\section*{Thermal and tunnel broadening of an interdot transition}

\subsection*{Model and conventions}

One electron is shared between a phosphorus donor and a quantum dot at a nearby silicon interface. The derivation gives its mean charge on the interface dot as a function of detuning, tunnel coupling and temperature. The premises are as follows.

\begin{enumerate}
\item Each site contributes one orbital: $|S\rangle$ for the interface dot and $|D\rangle$ for the donor. The two states are orthonormal, with energies $\varepsilon_S$ and $\varepsilon_D$.
\item The orbitals are coupled by a tunnel matrix element $t>0$. A real, positive value is obtained by choosing the phase of $|D\rangle$.
\item The Hamiltonian contains no spin-dependent terms.
\item The electron number is fixed at one, and the electron is in the canonical thermal state at temperature $T$.
\end{enumerate}

The detuning is defined as
\begin{equation}
E=\varepsilon_D-\varepsilon_S ,
\end{equation}
so that the interface dot has the lower site energy when $E>0$. The mean electron numbers on the two sites are $n_S$ and $n_D$, with $n_S+n_D=1$. With $e>0$ the elementary charge, the mean electron charge on the interface dot is $-e\,n_S$. Below, $k$ is the Boltzmann constant.

\subsection*{Step 1: the energy levels}

Let $\bar\varepsilon=(\varepsilon_S+\varepsilon_D)/2$. In the basis order $(|S\rangle,|D\rangle)$ the Hamiltonian is
\begin{equation}
H=\bar\varepsilon\,\mathbf 1+K,\qquad
K=\begin{pmatrix}-E/2 & t\\ t & E/2\end{pmatrix}.
\end{equation}
Squaring $K$ makes the off-diagonal entries cancel, since they are $-Et/2+Et/2$. Both diagonal entries equal $E^2/4+t^2$. Hence
\begin{equation}
K^2=\frac{W^2}{4}\,\mathbf 1,\qquad W=\sqrt{E^2+4t^2}.
\end{equation}
Each eigenvalue of $K$ is therefore $+W/2$ or $-W/2$. Because the trace of $K$ is zero, each sign occurs once. The levels of $H$ are
\begin{equation}
\varepsilon_\pm=\bar\varepsilon\pm\frac{W}{2},
\end{equation}
and their separation is $W$. At $E=0$ the separation takes its smallest value, the anticrossing gap $2t$.

\subsection*{Step 2: the thermal state}

The canonical density matrix is $\rho=e^{-H/kT}/\mathrm{Tr}\,e^{-H/kT}$. The factor $e^{-\bar\varepsilon/kT}$ appears in numerator and denominator and cancels. Spin adds a factor of 2 to the trace; summing the numerator over the two spin states gives the same factor, so it cancels too.

The exponential of $K$ follows from its power series. By Step 1, even powers of $K$ are multiples of $\mathbf 1$ and odd powers are multiples of $K$:
\begin{equation}
K^{2m}=\left(\frac W2\right)^{2m}\mathbf 1,\qquad
K^{2m+1}=\left(\frac W2\right)^{2m}K .
\end{equation}
The even terms sum to a hyperbolic cosine and the odd terms to a hyperbolic sine:
\begin{equation}
e^{-K/kT}=\cosh\!\left(\frac{W}{2kT}\right)\mathbf 1
-\frac{2K}{W}\sinh\!\left(\frac{W}{2kT}\right).
\end{equation}
Since $K$ has zero trace, the partition function of the orbital part is
\begin{equation}
Z=\mathrm{Tr}\,e^{-K/kT}=2\cosh\!\left(\frac{W}{2kT}\right).
\end{equation}
Division by $Z$ gives
\begin{equation}
\rho=\frac12\left[\mathbf 1-\frac{2K}{W}\tanh\!\left(\frac{W}{2kT}\right)\right].
\end{equation}

\subsection*{Step 3: the mean charge}

The occupation of the interface dot is the diagonal element $n_S=\langle S|\rho|S\rangle$. Inserting $\langle S|K|S\rangle=-E/2$ yields
\begin{equation}
\boxed{\,n_S=\frac12\left[1+\frac{E}{W}\tanh\!\left(\frac{W}{2kT}\right)\right],\qquad W=\sqrt{E^2+4t^2}\,}
\end{equation}

The free energy provides a second route to the same result. Let $F=-kT\ln Z$. Differentiating $Z$ under the trace gives $\partial F/\partial E=\langle\partial K/\partial E\rangle$. The matrix $\partial K/\partial E$ is diagonal with entries $-1/2$ and $1/2$, so its mean is $(n_D-n_S)/2=1/2-n_S$. Using $\partial W/\partial E=E/W$,
\begin{equation}
n_S=\frac12-\frac{\partial F}{\partial E}
=\frac12+kT\,\tanh\!\left(\frac{W}{2kT}\right)\frac{1}{2kT}\,\frac{E}{W},
\end{equation}
which is the boxed formula.

The two factors have separate origins. The ratio $E/W$ is the difference between dot and donor occupation in the lower eigenstate. The hyperbolic tangent is the difference between the thermal populations of the lower and upper eigenstates.

\subsection*{Step 4: the two limiting line shapes}

\paragraph{Thermal limit.} Let $t\to0$ at fixed $T>0$. Then $W\to|E|$, and because $\tanh$ is odd,
\begin{equation}
n_S\to\frac12\left[1+\tanh\!\left(\frac{E}{2kT}\right)\right]=\frac{1}{1+e^{-E/kT}} .
\end{equation}
This is the Boltzmann occupation of two uncoupled sites.

\paragraph{Tunnel limit.} Let $T\to0$ at fixed $t>0$. Since $W\ge2t>0$, the hyperbolic tangent tends to 1, and
\begin{equation}
n_S\to\frac12\left(1+\frac{E}{W}\right).
\end{equation}

The limits differ in their tails at positive detuning. In the thermal limit the charge left on the donor is $n_D=1/(1+e^{E/kT})<e^{-E/kT}$. In the tunnel limit, multiplying numerator and denominator by $W+E$ and using $W^2-E^2=4t^2$ gives
\begin{equation}
n_D=\frac{W-E}{2W}=\frac{2t^2}{W(W+E)} .
\end{equation}
For $E/t\to\infty$ this approaches $t^2/E^2$. Thermal broadening thus leaves an exponential tail, and tunnel broadening leaves an algebraic one.

\subsection*{Step 5: one width for both mechanisms}

At $E=0$ the formula gives $n_S=1/2$. The slope there is the limit of $(n_S-1/2)/E$, in which $W\to2t$:
\begin{equation}
\left.\frac{\partial n_S}{\partial E}\right|_{E=0}
=\lim_{E\to0}\frac{1}{2W}\tanh\!\left(\frac{W}{2kT}\right)
=\frac{1}{4t}\tanh\!\left(\frac{t}{kT}\right).
\end{equation}
Define the transition width $w$ as the detuning interval over which the tangent at the centre rises from 0 to 1. It is the reciprocal of the slope:
\begin{equation}
w=4t\coth\!\left(\frac{t}{kT}\right)=4kT\,x\coth x,\qquad x=\frac{t}{kT}.
\end{equation}

Simple bounds follow for $x>0$. First, $\tanh x<1$ gives $w>4t$. Second, $x-\tanh x$ vanishes at $x=0$ and has the positive derivative $\tanh^2x$, so $\tanh x<x$ and $w>4kT$. Third, $e^{2x}-1>2x$ gives
\begin{equation}
\coth x=1+\frac{2}{e^{2x}-1}<1+\frac1x .
\end{equation}
Together,
\begin{equation}
\max(4t,4kT)<w<4t+4kT .
\end{equation}
The combined width exceeds each separate width but is smaller than their sum.

The width can also be inverted for the coupling. The derivative
\begin{equation}
\frac{d}{dx}\,(x\coth x)=\frac{\sinh x\cosh x-x}{\sinh^2x}
\end{equation}
is positive because $\sinh x\cosh x=\tfrac12\sinh2x>x$. As $x$ runs from 0 to infinity, $x\coth x$ rises continuously from 1 to infinity. At known $T$, a width $w>4kT$ therefore corresponds to one value of $t$.

\subsection*{Numerical illustration: donor and interface dot}

Take a model donor--dot pair at $T=0.1$ K with an assumed tunnel coupling $t=0.02$ meV. A gate shifts the detuning according to $E=e\alpha(V_g-V_0)$, where $V_0$ is the gate voltage at the centre of the transition and $\alpha=0.1$ is an assumed differential lever arm.

The thermal energy is $kT=0.00862$ meV, so $x=t/kT=2.32$. The width in detuning is
\begin{equation}
w=4t\coth\!\left(\frac{t}{kT}\right)=0.0816\ \text{meV}.
\end{equation}
The separate widths are $4t=0.0800$ meV and $4kT=0.0345$ meV, and $w$ lies between the larger of them and their sum. On the gate axis the width is $w/(e\alpha)=0.816$ mV.

The width levels off at $4t$ on cooling and approaches $4kT$ on warming, staying between the larger separate width and the sum of the two throughout. The separate widths cross at $T=t/k=0.232$ K, where neither limit alone describes the transition. The plot shows $w$ against temperature on logarithmic axes, with the tunnel coupling held at $t=0.02$ meV.

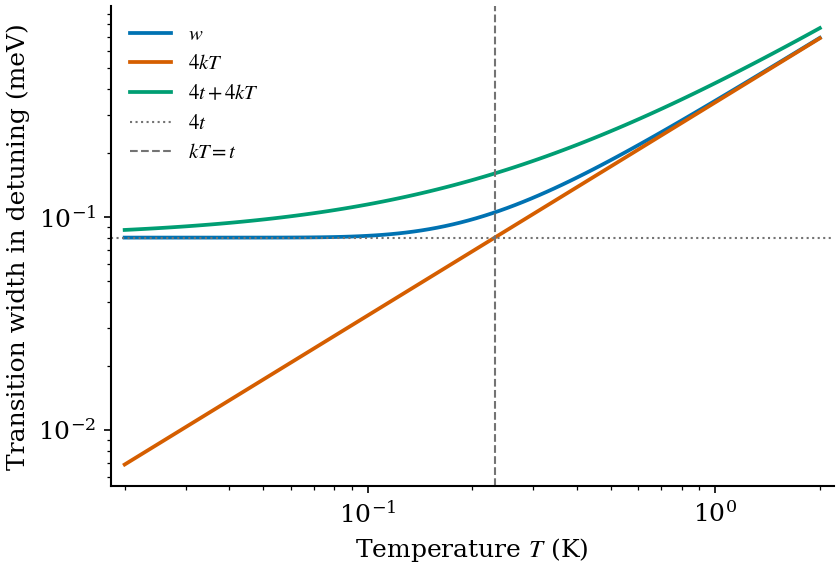

Now set the detuning to $E=0.05$ meV, which favours the interface dot. The level separation is $W=0.0640$ meV, and the two factors are $E/W=0.781$ and $\tanh(W/2kT)=0.9988$. The boxed formula gives
\begin{equation}
n_S=0.890,\qquad n_D=1-n_S=0.110.
\end{equation}
At the same detuning and temperature, the thermal limit $t\to0$ would give $n_D=0.00301$, while the tunnel limit $T\to0$ would give $n_D=0.110$. In this model the charge remaining on the donor at the chosen detuning comes mainly from tunnel mixing in the lower eigenstate.